# Dexter multipole series for forbidden transitions

## Statement

An excited donor D transfers its energy to an acceptor A at distance $R$. The premises are these.

1. Each centre has one electronic transition. Its transition charge density $\rho$ lies within a sphere of radius $a$ about the centre, with $R>2a$, and the centres exchange no electrons.
2. The centres interact through the unretarded Coulomb force in a uniform, non-magnetic, non-dispersive host of refractive index $n$, without local-field corrections. Units are SI, and $K=1/(4\pi\varepsilon_0n^2)$.
3. Moments of $\rho$ beyond the quadrupole are taken as zero.
4. The coupling is weak, so that Fermi's golden rule applies. The vibrations of the two centres are independent and thermalised, and $\rho$ does not depend on them (Condon approximation).
5. Rates are averaged over independent, uniformly distributed orientations of the two centres.

The dipole and quadrupole transition moments of a centre are

$$(p_x,p_y,p_z)=\int\rho\,(x,y,z)\,d^3r,$$

$$(q_0,\dots,q_4)=\int\rho\left(\tfrac12(3z^2-r^2),\ \sqrt3\,xz,\ \sqrt3\,yz,\ \tfrac{\sqrt3}{2}(x^2-y^2),\ \sqrt3\,xy\right)d^3r,$$

and their strengths are $P=\sum_i|p_i|^2$ and $Q=\sum_b|q_b|^2$. The transfer rate is $k=k_{dd}+k_{dq}+k_{qd}+k_{qq}$, where the first index names the donor moment. In the same order,

$$k=\frac{2\pi}{\hbar}K^2J\left[\frac23\frac{P_DP_A}{R^6}+\frac{P_DQ_A}{R^8}+\frac{Q_DP_A}{R^8}+\frac{14}{5}\frac{Q_DQ_A}{R^{10}}\right].\tag{1}$$

Here $J=\int g_D(E)g_A(E)\,dE$ is the overlap of the donor's emission and the acceptor's absorption Franck–Condon profiles, each of unit area.

Let $f_d^A$ and $f_q^A$ be the acceptor's electric-dipole and electric-quadrupole oscillator strengths at a frequency $\omega$, and let $\lambda=2\pi c/(n\omega)$ be the wavelength **in the host**. Then

$$\frac{k_{dq}}{k_{dd}}=\frac{15}{2\pi^2}\left(\frac{\lambda}{R}\right)^2\frac{f_q^A}{f_d^A}\equiv\left(\frac{R_A}{R}\right)^2.\tag{2}$$

The dipole–quadrupole rate therefore exceeds the dipole–dipole rate for $2a<R<R_A$, and $R_A$ grows as the acceptor's dipole strength falls.

## Problem 1. Expand the coupling

Place the acceptor on the $z$ axis at $\mathbf R$ from the donor, and mark its coordinates and moments by primes. Show that the electronic matrix element $V$ is the sum of

$$\begin{aligned}
V_{dd}&=\frac{K}{R^3}\left(p_xp_x'+p_yp_y'-2p_zp_z'\right),\\
V_{dq}&=\frac{K}{R^4}\left(3p_zq_0'-\sqrt3\,p_xq_1'-\sqrt3\,p_yq_2'\right),\\
V_{qd}&=-\frac{K}{R^4}\left(3q_0p_z'-\sqrt3\,q_1p_x'-\sqrt3\,q_2p_y'\right),\\
V_{qq}&=\frac{K}{R^5}\left(6q_0q_0'-4q_1q_1'-4q_2q_2'+q_3q_3'+q_4q_4'\right).
\end{aligned}\tag{3}$$

**Solution.** With the charge-density operator $\hat\rho$, the transition densities are $\rho_D=\langle D|\hat\rho|D^*\rangle$ and $\rho_A=\langle A^*|\hat\rho|A\rangle$, where a star on a state denotes excitation. Premises 1 and 2 give

$$V=K\iint\frac{\rho_D(\mathbf r)\,\rho_A(\mathbf r')}{|\mathbf R+\mathbf r'-\mathbf r|}\,d^3r\,d^3r'.$$

Since $|\mathbf r'-\mathbf r|\le2a<R$, the Taylor series of the kernel converges. Its term of degree $l$ in $\mathbf r$ and $l'$ in $\mathbf r'$ is

$$T_{ll'}=\frac{(-\mathbf r\cdot\nabla)^l(\mathbf r'\cdot\nabla)^{l'}}{l!\,l'!}\,\frac1R\ \propto\ R^{-(l+l'+1)},$$

with $\nabla$ acting on $\mathbf R$. The kernel is harmonic in $\mathbf r$ and in $\mathbf r'$, so each $T_{ll'}$ is harmonic too and selects the moments of orders $l$ and $l'$.

Ground and excited states are orthogonal, so each density integrates to zero and the terms with $l=0$ or $l'=0$ vanish. Premise 3 removes the orders above two. Differentiation gives, with $s=\mathbf r\cdot\mathbf r'$,

$$T_{11}=\frac{s-3zz'}{R^3},\qquad T_{12}=\frac{15zz'^2-3zr'^2-6z's}{2R^4},$$

$$T_{22}=\frac{3\left(35z^2z'^2-5z^2r'^2-5r^2z'^2-20zz's+2s^2+r^2r'^2\right)}{4R^5},$$

and $T_{21}(\mathbf r,\mathbf r')=-T_{12}(\mathbf r',\mathbf r)$. Insert $s=xx'+yy'+zz'$ and collect the polynomials that define the moments. For example,

$$R^4T_{12}=3z\cdot\tfrac12(3z'^2-r'^2)-\sqrt3\,x\cdot\sqrt3\,x'z'-\sqrt3\,y\cdot\sqrt3\,y'z'.$$

Integration over the two densities turns the four terms into (3).

## Problem 2. Average over orientations

Show that the four couplings do not interfere on average, and that their mean squares carry the coefficients $2/3$, $1$, $1$ and $14/5$.

**Solution.** The three linear and the five quadratic polynomials span two inequivalent irreducible representations of the rotation group. The sums of their squares are $r^2$ and $r^4$, so the representation matrices are orthogonal and $P$ and $Q$ are invariant. Schur's orthogonality relations give the orientation averages

$$\langle p_ip_j^*\rangle=\frac P3\delta_{ij},\qquad\langle q_bq_{b'}^*\rangle=\frac Q5\delta_{bb'},\qquad\langle p_iq_b^*\rangle=0.\tag{4}$$

By premise 5, the average of a product factorises into a donor part and an acceptor part. Any two different products in (3) differ in at least one factor, so their cross term vanishes by (4). Each mean square is thus the sum of the squared coefficients, divided by 3 for each dipole and by 5 for each quadrupole:

$$\langle|V_{dd}|^2\rangle=\frac{1+1+4}{3\cdot3}\,\frac{K^2P_DP_A}{R^6}=\frac23\,\frac{K^2P_DP_A}{R^6},$$

$$\langle|V_{dq}|^2\rangle=\frac{9+3+3}{3\cdot5}\,\frac{K^2P_DQ_A}{R^8}=\frac{K^2P_DQ_A}{R^8},$$

$$\langle|V_{qq}|^2\rangle=\frac{36+16+16+1+1}{5\cdot5}\,\frac{K^2Q_DQ_A}{R^{10}}=\frac{14}{5}\,\frac{K^2Q_DQ_A}{R^{10}}.$$

Interchanging D and A in the second line gives $\langle|V_{qd}|^2\rangle$.

## Problem 3. Sum over vibronic levels

Show that $k=(2\pi/\hbar)J\langle|V|^2\rangle$, which proves (1).

**Solution.** Label the vibronic lines of the donor by $\mu$ and those of the acceptor by $\nu$. A donor line releases the energy $E_\mu$, and an acceptor line takes up $E_\nu$. The weight $w$ of a line is the thermal population of its initial level times its squared vibrational overlap. Completeness of the final vibrational states makes the weights of each centre sum to one, so the profiles

$$g_D(E)=\sum_\mu w_\mu\delta(E-E_\mu),\qquad g_A(E)=\sum_\nu w_\nu\delta(E-E_\nu)$$

have unit area. By premise 4, each vibronic matrix element is $V$ times one overlap from each centre. The golden rule gives

$$k=\frac{2\pi}{\hbar}\langle|V|^2\rangle\sum_{\mu,\nu}w_\mu w_\nu\,\delta(E_\mu-E_\nu).$$

Because $\delta(E_\mu-E_\nu)=\int\delta(E-E_\mu)\,\delta(E-E_\nu)\,dE$, the double sum equals $J$. Inserting the mean squares of Problem 2 yields (1).

## Problem 4. Introduce oscillator strengths

Express $P$ and $Q$ through oscillator strengths and prove (2).

**Solution.** Take a light wave in the host with field amplitude $\mathbf F=F_0\,\hat{\mathbf x}\,e^{i\kappa z}$, where $\kappa=2\pi/\lambda$. The electric-dipole and electric-quadrupole terms of its interaction with a centre have the matrix element

$$M=-\int\rho\left[\mathbf r\cdot\mathbf F(0)+\frac12\sum_{i,j}x_ix_j\,\partial_iF_j(0)\right]d^3r=-F_0\left(p_x+\frac{i\kappa}{2\sqrt3}\,q_1\right).$$

By (4), $\langle|M|^2\rangle=F_0^2\,(P/3+\kappa^2Q/60)$. Define the oscillator strength at frequency $\omega$ as $f=2m_e\omega\langle|M|^2\rangle/(\hbar e^2F_0^2)$, with electron mass $m_e$ and elementary charge $e$. Its two parts are

$$f_d=\frac{2m_e\omega}{3\hbar e^2}\,P,\qquad f_q=\frac{m_e\omega\kappa^2}{30\hbar e^2}\,Q.\tag{5}$$

Hence $Q/P=20f_q/(\kappa^2f_d)$, and (1) gives

$$\frac{k_{dq}}{k_{dd}}=\frac{3Q_A}{2P_AR^2}=\frac{30}{(\kappa R)^2}\,\frac{f_q^A}{f_d^A}.$$

Substituting $\kappa=2\pi/\lambda$ proves (2). The quadrupole's weight relative to the dipole is thus $30/(\kappa R)^2$ times its relative weight in the absorption of light.

## Problem 5. Find the leading term

Determine the distances at which $k_{dq}$ is the largest of the four rates, and treat the case of strictly forbidden dipole transitions.

**Solution.** For each centre X with $P_X\ne0$, define

$$R_X^2=\frac{3Q_X}{2P_X}=\frac{15}{2\pi^2}\,\lambda^2\,\frac{f_q^X}{f_d^X}.\tag{6}$$

Factor $k_{dd}$ out of (1). The last term acquires the coefficient $\frac{14}{5}\cdot\frac32\cdot\left(\frac23\right)^2=\frac{28}{15}$, so

$$k=k_{dd}\left[1+\frac{R_A^2}{R^2}+\frac{R_D^2}{R^2}+\frac{28}{15}\,\frac{R_D^2R_A^2}{R^4}\right].\tag{7}$$

The second term exceeds the first for $R<R_A$, the third for $R_A>R_D$, and the fourth for $R>\sqrt{28/15}\,R_D$. Together with premise 1, these conditions make $k_{dq}$ the largest rate in the interval

$$\max\left(2a,\sqrt{28/15}\,R_D\right)<R<R_A.\tag{8}$$

For a strictly dipole-forbidden acceptor, $P_A=0$, so $k_{dd}$ and $k_{qd}$ vanish and (1) begins with $R^{-8}$. If $P_D=0$ as well, the $R^{-10}$ term remains alone.

## Problem 6. A model of Sb³⁺ → Mn²⁺ transfer in calcium halophosphate

Represent Sb³⁺ by a dipole-allowed donor and Mn²⁺ by a nearly dipole-forbidden acceptor, both obeying premises 1–5. All the following parameters are assumed, so the results belong to the model and not to the material.

| Assumed parameter | Value |
|---|---|
| Refractive index $n$ | 1.6 |
| Radius $a$ | 0.15 nm |
| Common centre $E_0=\hbar\omega$ of Gaussian profiles | 2.6 eV |
| Standard deviations $\sigma_D$, $\sigma_A$ | 0.2 eV, 0.1 eV |
| Donor $f_d^D$, $f_q^D$ | 0.01, 10⁻¹⁰ |
| Acceptor $f_d^A$, $f_q^A$ | 10⁻⁶, 10⁻¹⁰ |

Find the four rates, the range in which $k_{dq}$ leads, and the distance $R_0$ at which $k$ equals the donor's radiative rate $\Gamma$.

**Solution.** The wavelength in the host is $\lambda=$ 298 nm. Integration of the Gaussians over the whole energy axis gives

$$J=\frac{1}{\sqrt{2\pi(\sigma_D^2+\sigma_A^2)}},$$

which is 1.78 eV⁻¹. Inverting (5) gives $\sqrt{P_D}/e=$ 0.0210 nm and $\sqrt{P_A}/e=$ 2.10 × 10⁻⁴ nm. Both centres have $\sqrt Q/e=$ 4.45 × 10⁻⁴ nm². Equation (1) then yields these rates in s⁻¹:

| $R$ (nm) | $k_{dd}$ | $k_{dq}$ | $k_{qd}$ | $k_{qq}$ |
|---|---|---|---|---|
| 0.5 | 4.44 × 10⁶ | 1.20 × 10⁸ | 1.20 × 10⁴ | 6.05 × 10⁵ |
| 1 | 6.94 × 10⁴ | 4.69 × 10⁵ | 46.9 | 590 |
| 2 | 1080 | 1830 | 0.183 | 0.577 |
| 4 | 16.9 | 7.15 | 7.15 × 10⁻⁴ | 5.63 × 10⁻⁴ |

Equation (6) gives $R_A=$ 2.60 nm and $R_D=$ 0.0260 nm. Since $\sqrt{28/15}\,R_D<2a$, the interval (8) runs from 0.30 nm to 2.60 nm. An acceptor with the donor's oscillator strengths would have $R_A<2a$ and no such interval.

Einstein's spontaneous-emission rate for an electric dipole in the host of premise 2, summed over the donor profile, is

$$\Gamma=\frac{nP_D}{3\pi\varepsilon_0\hbar^4c^3}\int E^3g_D(E)\,dE=\frac{nP_D\left(E_0^3+3E_0\sigma_D^2\right)}{3\pi\varepsilon_0\hbar^4c^3}.$$

The model takes this as the radiative rate, so $\Gamma=$ 4.78 × 10⁶ s⁻¹. Every term of (1) falls with distance, so $k=\Gamma$ has a single root, $R_0=$ 0.756 nm. The dipole–dipole term alone would reach $\Gamma$ at the shorter distance 0.494 nm.

In this model the acceptor's quadrupole oscillator strength is 1.0 × 10⁻⁴ times its dipole oscillator strength, yet dipole–quadrupole coupling carries 92.0 % of the Sb³⁺ → Mn²⁺ transfer rate at $R_0$.

Which coupling carries the transfer at a given distance? The plot shows the terms of (1) as fractions of $k$ for the assumed parameters, from $R=2a$ outward. The dipole–quadrupole term dominates at $R_0=$ 0.756 nm and gives way to the dipole–dipole term at $R_A=$ 2.60 nm, while $k_{qd}$ and $k_{qq}$ together contribute at most 1.4 %.

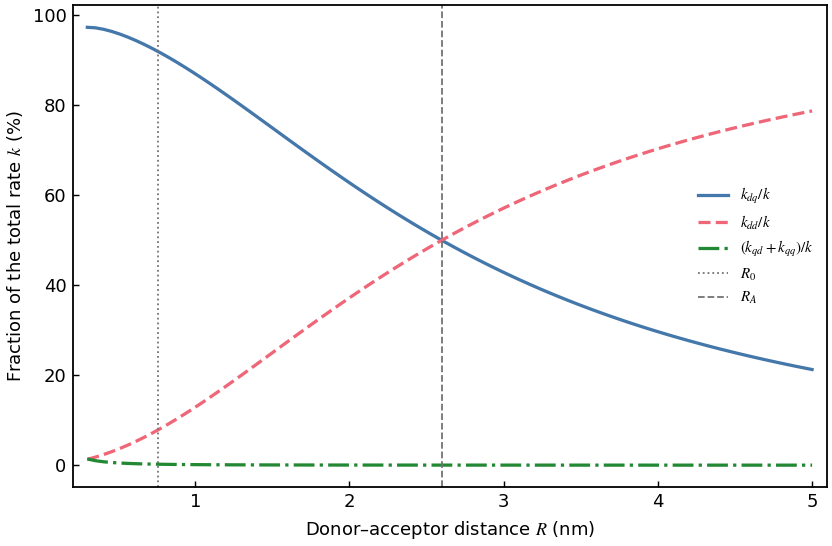

